Appendix. Berry-force momentum kick at a crossing with complex coupling

1. Premises and conventions

Two nuclear coordinates x and y, each running over the real line, carry the same mass M. They are coupled to two orthonormal electronic states |1⟩ and |2⟩ that do not depend on x and y. In this diabatic basis the Pauli matrices are

σ_x = |1⟩⟨2| + |2⟩⟨1|,  σ_y = −i|1⟩⟨2| + i|2⟩⟨1|,  σ_z = |1⟩⟨1| − |2⟩⟨2|,

and a state is written as the pair of its components along |1⟩ and |2⟩. The nuclear momentum operator is p = −iħ∇. A prime on a function of one variable denotes its derivative. For vector products, a unit vector e_z completes the x and y directions to a right-handed frame.

Premise 1 (the model). The total Hamiltonian is

H_tot = (p_x² + p_y²)/(2M) + H(x, y),  (1)

H = A[−cos θ(x) σ_z + sin θ(x) (cos(Wy) σ_x + sin(Wy) σ_y)].  (2)

The constants A > 0 and W are real, and W may have either sign. The smooth function θ(x) tends to 0 as x → −∞ and to π as x → +∞. It approaches these limits exponentially or faster, and θ′ tends to zero in the same way.

Premise 2 (adiabatic motion). The wavefunction is restricted to the form χ(x, y)|n⟩, where |n⟩ is one eigenstate of H and χ is a nuclear amplitude.

Premise 3 (classical nuclei). The nuclei follow Hamilton's equations for the single-surface Hamiltonian that results from Premise 2.

The diagonal elements of H, −A cos θ and +A cos θ, cross where θ = π/2. The coupling between the diabatic states is ⟨2|H|1⟩ = A sin θ exp(iWy), so W is the gradient of its phase along the crossing line. A passage is a motion from x = −∞ to x = +∞, and the kick is the change of the nuclear momentum along y in a passage. Sections 2 to 5 obtain the kick from all three premises. Sections 6 and 7 obtain it from Premise 1 alone and compare the two results.

2. Adiabatic states

The bracket in (2) is the scalar product of a unit vector with the Pauli matrices, so its square is the unit matrix. Its trace is zero, and the eigenvalues of H are therefore E_n = nA with n = −1 (lower surface) and n = +1 (upper surface). Their difference is the gap E_g = E₊ − E₋. With the abbreviations C = cos(θ/2) and S = sin(θ/2), the normalised eigenvectors are

|−⟩ = (C, −S exp(iWy)),  |+⟩ = (S, C exp(iWy)).  (3)

To verify the first, apply (2) to it. The first component of H|−⟩ is −A(C cos θ + S sin θ) = −AC, and the second is A(C sin θ − S cos θ) exp(iWy) = AS exp(iWy). Hence H|−⟩ = −A|−⟩. The vector |+⟩ is orthogonal to |−⟩ and so belongs to the other eigenvalue.

Both surfaces are flat, and their gradients exert no force. The character of the states does change: up to phase factors, |−⟩ turns from |1⟩ into |2⟩ during a passage, and |+⟩ turns from |2⟩ into |1⟩.

3. The single-surface Hamiltonian

Let |m⟩ be the adiabatic state other than |n⟩. Define the Berry connection and the derivative coupling by

a_n = i⟨n|∇n⟩,  d_n = ⟨m|∇n⟩.  (4)

The connection is real because ⟨n|n⟩ = 1. Since the two states span the electronic space, ∇|n⟩ = −i a_n|n⟩ + d_n|m⟩. The product rule then gives

p(χ|n⟩) = [(p − ħa_n)χ]|n⟩ − iħ d_n χ|m⟩.  (5)

Two consequences follow. First, the term in |m⟩ drops out of the expectation value of p in the state χ|n⟩. The nuclear momentum is therefore represented, on the amplitude χ, by the kinetic momentum

Π = p − ħa_n.  (6)

Second, the kinetic energy is the squared norm of (5) divided by 2M. The two terms are orthogonal, so the energy is the integral over x and y of

|(p − ħa_n)χ|²/(2M) + [nA + ħ²|d_n|²/(2M)] |χ|².

After an integration by parts this is the expectation value of

H_n = (p − ħa_n)²/(2M) + nA + Φ,  Φ = ħ²|d_n|²/(2M).  (7)

The derivatives of the states (3) are

∂_x|−⟩ = −(θ′/2)|+⟩,  ∂_y|−⟩ = (0, −iWS exp(iWy)),

∂_x|+⟩ = (θ′/2)|−⟩,  ∂_y|+⟩ = (0, iWC exp(iWy)).

Insertion in (4) gives a vanishing x component of the connection on both surfaces. The y component is −WS² on the lower surface and −WC² on the upper one. With S² = (1 − cos θ)/2 and C² = (1 + cos θ)/2, the two cases combine to

a_n,x = 0,  a_n,y = −(W/2)(1 + n cos θ).  (8)

The derivative coupling of the lower state has the components −θ′/2 and −i(W/2) sin θ. Differentiating ⟨+|−⟩ = 0 shows that the coupling of the upper state is minus its complex conjugate. The scalar term is thus the same on both surfaces:

Φ(x) = ħ²(θ′² + W² sin²θ)/(8M).  (9)

The Berry curvature is the curl of the connection. It points along e_z, with the component

Ω_n = ∂_x a_n,y − ∂_y a_n,x = n(W/2) θ′ sin θ.  (10)

The phases chosen in (3) do not affect these results. If |n⟩ is multiplied by exp(iγ), with γ(x, y) real, the same total wavefunction has the amplitude χ exp(−iγ), and a_n becomes a_n − ∇γ. The gradient has no curl and cancels in Πχ, while d_n changes by a phase factor. Hence Ω_n, Φ and the expectation value of Π are unchanged.

4. The Berry force and the kick

Under Premise 3, expression (7) is a classical Hamiltonian. It depends on x through a_n,y and Φ, and it does not contain y. Hamilton's equations are

v_x = dx/dt = p_x/M,  v_y = dy/dt = (p_y − ħa_n,y)/M,

dp_x/dt = ħ v_y ∂_x a_n,y − Φ′,  dp_y/dt = 0.

The first pair says that Π = Mv. The canonical momentum p_y is constant, but Π_y is not, because a_n,y changes along the trajectory at the rate v_x ∂_x a_n,y. With (10),

dΠ_x/dt = ħΩ_n v_y − Φ′,  dΠ_y/dt = −ħΩ_n v_x.  (11)

The terms proportional to the velocity form the Berry force,

F = ħ v × (Ω_n e_z).  (12)

It has the form of a Lorentz force and, being perpendicular to v, does no work. The order of the factors in (12) belongs to the sign convention (4): defining the connection with the opposite sign reverses Ω_n and the order of the factors, and leaves F as it is.

The second of equations (11) contains no other force, and its right-hand side is a total time derivative:

dΠ_y/dt = −n(ħW/2) sin θ θ′ (dx/dt) = n(ħW/2) d(cos θ)/dt.

Let the trajectory start at x = −∞, where cos θ = 1, with Π_y = p₀. Integration gives the transverse momentum at every later position:

Π_y(x) = p₀ − n(ħW/2)(1 − cos θ) = p₀ − nħW S².  (13)

At the end of a passage S² = 1, and so

ΔΠ_y = −ħ ∫ Ω_n dx = −nħW,  (14)

where the integral runs over the whole x axis. The kick is +ħW on the lower surface and −ħW on the upper surface.

The speed has dropped out because the force is proportional to v_x, while the time spent in an interval dx is dx/v_x. The mass, the gap and the shape of θ(x) have dropped out as well. No step required θ to be monotonic. A trajectory that turns round and returns to x = −∞ has, by (13), no net change of Π_y.

5. The condition for a passage

Equation (14) applies if the trajectory reaches x = +∞. Since the Berry force does no work, any gain of transverse kinetic energy is taken from the motion along x. Consider the lower surface, and let T be the initial kinetic energy along x. Conservation of (7), with Φ = 0 at the start, reads

Π_x²/(2M) + Π_y²/(2M) + Φ = T + p₀²/(2M).

Insert Π_y = p₀ + ħWS² from (13), and use sin²θ = 4S²C² in (9). The terms in W² combine through S⁴ + S²C² = S², which leaves

Π_x²/(2M) = T − U(x),  U(x) = D S² + ħ²θ′²/(8M),  (15)

D = [(p₀ + ħW)² − p₀²]/(2M) = ħW(2p₀ + ħW)/(2M).  (16)

The motion along x is thus one-dimensional motion in the potential U, which goes from 0 at x = −∞ to D at x = +∞. If T exceeds the least upper bound of U, then Π_x does not vanish anywhere and the passage is completed, with final kinetic energy T − D along x. If the trajectory meets a point where U = T and U′ > 0, it is reflected. The speed therefore decides whether a passage takes place, and (14) fixes the kick when it does.

6. The conserved quantity

Premises 2 and 3 are now set aside. The commutator of p_y with (2) is

[p_y, H] = −iħ ∂_y H = −iħWA sin θ (cos(Wy) σ_y − sin(Wy) σ_x).

From [σ_z, σ_x] = 2iσ_y and [σ_z, σ_y] = −2iσ_x one finds

[σ_z, H] = 2iA sin θ (cos(Wy) σ_y − sin(Wy) σ_x).

The second commutator, multiplied by ħW/2, cancels the first. Both p_y and σ_z commute with the kinetic energy, so

K = p_y + (ħW/2)σ_z  satisfies  [K, H_tot] = 0.  (17)

The operator K generates a translation along y combined with a rotation of the electronic state about the σ_z axis. Its conservation implies, for any state evolving under (1),

Δ⟨p_y⟩ = −(ħW/2) Δ⟨σ_z⟩.  (18)

A passage that begins and ends on the lower surface takes |1⟩ into |2⟩, so σ_z changes from +1 to −1 and (18) gives +ħW. On the upper surface σ_z changes from −1 to +1 and (18) gives −ħW. Both values agree with (14) in magnitude and in sign.

The agreement holds at each point of the path, for the following reason. Apply K to χ|n⟩ with the states (3). In the first component σ_z contributes +ħW/2. In the second it contributes −ħW/2, and the factor exp(iWy) contributes a further ħW. Both components thus acquire the same term, and

K(χ|n⟩) = [(p_y + ħW/2)χ]|n⟩.  (19)

So K does not connect the two surfaces, and the restriction made in Premise 2 preserves the conservation law. By (6) and (8), its form on one surface is

p_y + ħW/2 = Π_y + ħa_n,y + ħW/2 = Π_y − n(ħW/2) cos θ.  (20)

The states (3) have ⟨n|σ_z|n⟩ = −n cos θ, so the last term is the electronic part of K. Setting (20) equal to its initial value p₀ − nħW/2 reproduces (13). The transverse Berry force is the rate at which momentum passes between the two parts of K.

7. Scattering without the adiabatic premise

By (17), the stationary states of (1) can be chosen as eigenstates of K. For the eigenvalue p₀ + ħW/2 they have the form

Ψ = exp(ip₀y/ħ) (u₁(x), u₂(x) exp(iWy)).  (21)

In H_tot Ψ = EΨ the phase factors cancel against those of the coupling, and two ordinary differential equations remain:

−(ħ²/(2M)) u₁″ + [p₀²/(2M) − A cos θ] u₁ + A sin θ u₂ = E u₁,

−(ħ²/(2M)) u₂″ + [(p₀ + ħW)²/(2M) + A cos θ] u₂ + A sin θ u₁ = E u₂.  (22)

Let the wave come in from x = −∞ on the lower surface, that is, in state |1⟩. Its energy is E = −A + T + p₀²/(2M). At both ends of the x axis sin θ vanishes and the equations decouple. Setting cos θ = 1 on the left and cos θ = −1 on the right gives four outgoing channels.

Channel | Diabatic state | Change of p_y | Kinetic energy along x
reflected, lower surface | first | 0 | T
reflected, upper surface | second | ħW | T − E_g − D
transmitted, lower surface | second | ħW | T − D
transmitted, upper surface | first | 0 | T − E_g

A channel is open if its kinetic energy along x is positive. If that energy is negative, the wave decays and carries no flux. The momentum change in each channel is independent of T. The mean change over all outgoing flux is ħW times the fraction that leaves in state |2⟩, so the speed enters the mean through that fraction.

Both upper channels are closed, and the transmitted lower channel is open, in the range

max(0, D) < T < E_g + min(0, D).  (23)

In this range the whole transmitted wave has transverse momentum p₀ + ħW. This statement rests on Premise 1 alone and holds for any strength of the derivative coupling.

The threshold depends on the sign of W when p₀ is not zero. If p₀ > ħ|W|/2, equation (16) makes D positive for W > 0 and negative for W < 0. For T below both E_g and the positive value of D, a wave with W > 0 is then totally reflected, while the transmitted lower channel is open for W < 0.

8. Relation to an intersection lifted by spin–orbit coupling

Consider a model trimer with spin 1/2 and a doubly degenerate orbital level at its equilateral geometry. Let x and y be the two components of the degenerate deformation of the triangle; overall rotation and the breathing mode are left out. Let τ_x, τ_y and τ_z be Pauli matrices in a real basis of the two orbitals. Assume linear Jahn–Teller coupling and a spin–orbit term that conserves the spin projection sħ/2 on the threefold axis, with s = ±1:

H_s = κ(x τ_z + y τ_x) + sλ τ_y.  (24)

The slope κ and the spin–orbit constant λ are assumed positive parameters. The eigenvalues are ±√(λ² + κ²(x² + y²)), so the conical intersection present at λ = 0 is replaced by a gap 2λ. Time reversal takes the complex conjugate of the orbital matrix and reverses s. Because τ_y is imaginary, it maps the two blocks onto each other, and they are Kramers partners.

Take the first orbital as |1⟩ and the second orbital multiplied by the phase factor i·s as |2⟩. The lower off-diagonal element κy + isλ is thereby multiplied by −i·s and becomes λ − isκy. Hence

H_s = λ[(x/ℓ) σ_z + σ_x + Wy σ_y],  ℓ = λ/κ,  W = −sκ/λ.  (25)

Now choose in (2)

A = λ,  θ(x)/2 = arctan(exp(x/ℓ)),  (26)

for which cos θ = −tanh(x/ℓ), sin θ = sech(x/ℓ) and θ′ = sech(x/ℓ)/ℓ. Expanding (2) about x = y = 0 then reproduces (25) through first order in both coordinates. Equations (2) and (26) thus define a model of constant gap that has the same matrix and the same first derivatives as the lifted intersection at its centre. The two Kramers partners have opposite W and receive opposite kicks.

The Berry impulse of (25) itself can be found in the same way. That matrix has the form (2) with A replaced by √(λ² + κ²(x² + y²)), with cos θ equal to −κx divided by this root, and with Wy replaced by the phase φ(y) = arctan(Wy). The eigenvectors keep the form (3), so the lower state has a vanishing x component of the connection and the y component −S²φ′. Differentiating with respect to x gives the curvature

Ω = −(W/(2ℓ)) [1 + (x² + y²)/ℓ²]^(−3/2).

Along a prescribed straight line y = b, S² again rises from 0 to 1. The transverse impulse of the Berry force along that line is

−ħ ∫ Ω dx = ħφ′(b) = ħW/(1 + W²b²).  (27)

For the line through the centre, b = 0, it equals the kick (14) of the constant-gap model.

9. Numerical illustration: a model of Au₃

Take three gold atoms, each of mass 196.97 amu, and assume for them the electronic structure of Section 8. Normalise x and y so that the squared displacements of the three atoms sum to x² + y². The kinetic energy is then half the atomic mass times v_x² + v_y², and M is the mass of one atom. The kick is a momentum of the deformation coordinate y.

Assume the round values κ = 1 eV/Å and λ = 0.1 eV, and use the constant-gap model (2), (26). The numbers that follow belong to this model and are not measured properties of Au₃. The gap is E_g = 200 meV, the width of the crossing region is ℓ = 0.100 Å, and |W| = 10 Å⁻¹. The kick has the magnitude

ħ|W| = 1.05 × 10⁻²³ kg m/s,

which corresponds to a transverse velocity ħ|W|/M = 32.2 m/s.

Let the system enter on the lower surface with p₀ = 0. Then D equals the recoil energy E_R = ħ²W²/(2M) = 1.06 meV. Write t = tanh(x/ℓ), so that S² = (1 + t)/2 and θ′² = W²(1 − t²). The potential in (15) becomes

U = E_R[(1 + t)/2 + (1 − t²)/4] = E_R[1 − (1 − t)²/4].

It rises monotonically from 0 to E_R, so the classical condition for a passage is T > E_R, the same as the threshold of the transmitted lower channel in Section 7.

At x = 0 the potential is 3E_R/4. By (10) and (11), the transverse force there has the magnitude ħ|W|v_x/(2ℓ), with v_x = √(2(T − 3E_R/4)/M). The transit time from x = −wℓ to x = wℓ, with w = 2, is the integral of dx/√(2(T − U)/M) over that interval. By (13), the fraction tanh w = 0.964 of the kick is delivered during this time, at any speed. The final speed equals the initial speed, so the outgoing direction makes an angle α with the x axis given by sin α = √(E_R/T). Three incoming energies give the following values.

T (meV) | Initial speed (m/s) | Transverse force at x = 0 (meV/Å) | Transit time (fs) | α (degrees)
10 | 99.0 | 31.3 | 418 | 19.0
40 | 198 | 64.5 | 204 | 9.37
160 | 396 | 130 | 101 | 4.67

With rising energy the force grows, while the transit time and the deflection angle fall. All three energies lie between E_R and E_g, that is, in the range (23), so the transmitted quantum wave carries the same kick as the classical trajectory. For p₀ = 0 equations (22) contain W through W², and the two Kramers partners are transmitted with equal probability. An equal mixture of them therefore has zero mean transverse momentum and leaves the crossing in two branches. At each of the three energies, the partner with s = −1 has v_y = +32.2 m/s and the partner with s = +1 has v_y = −32.2 m/s.

The transverse displacement y, found by integrating dy/dx = Π_y/Π_x with (13) and (15), is plotted against x for both partners at the three energies, each entering on the lower surface along y = 0 with p₀ = 0. The paths bend in opposite directions within a few widths ℓ = 0.100 Å of the crossing line and then run straight. The kick has the same magnitude on all six paths, so the slowest pair separates most widely, with α = 19.0 degrees against 4.67 degrees for the fastest.

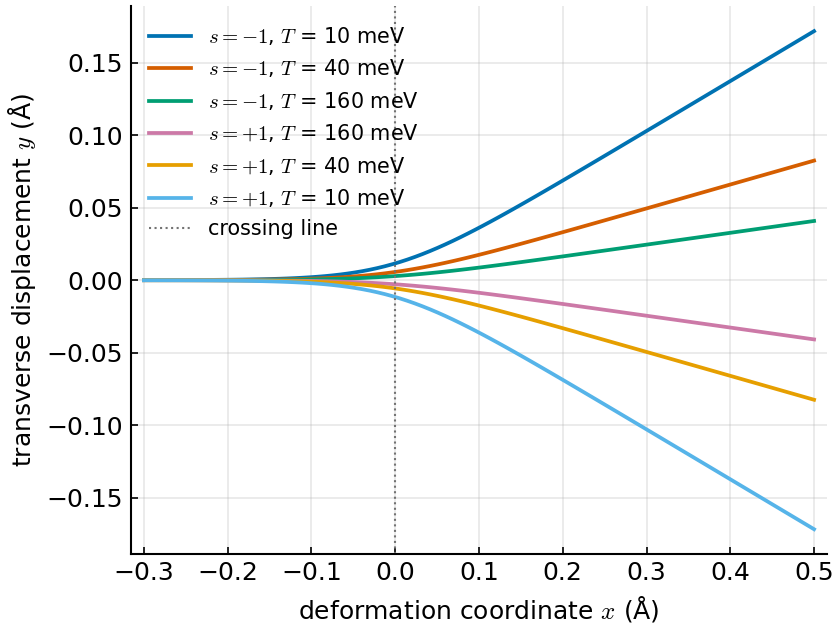

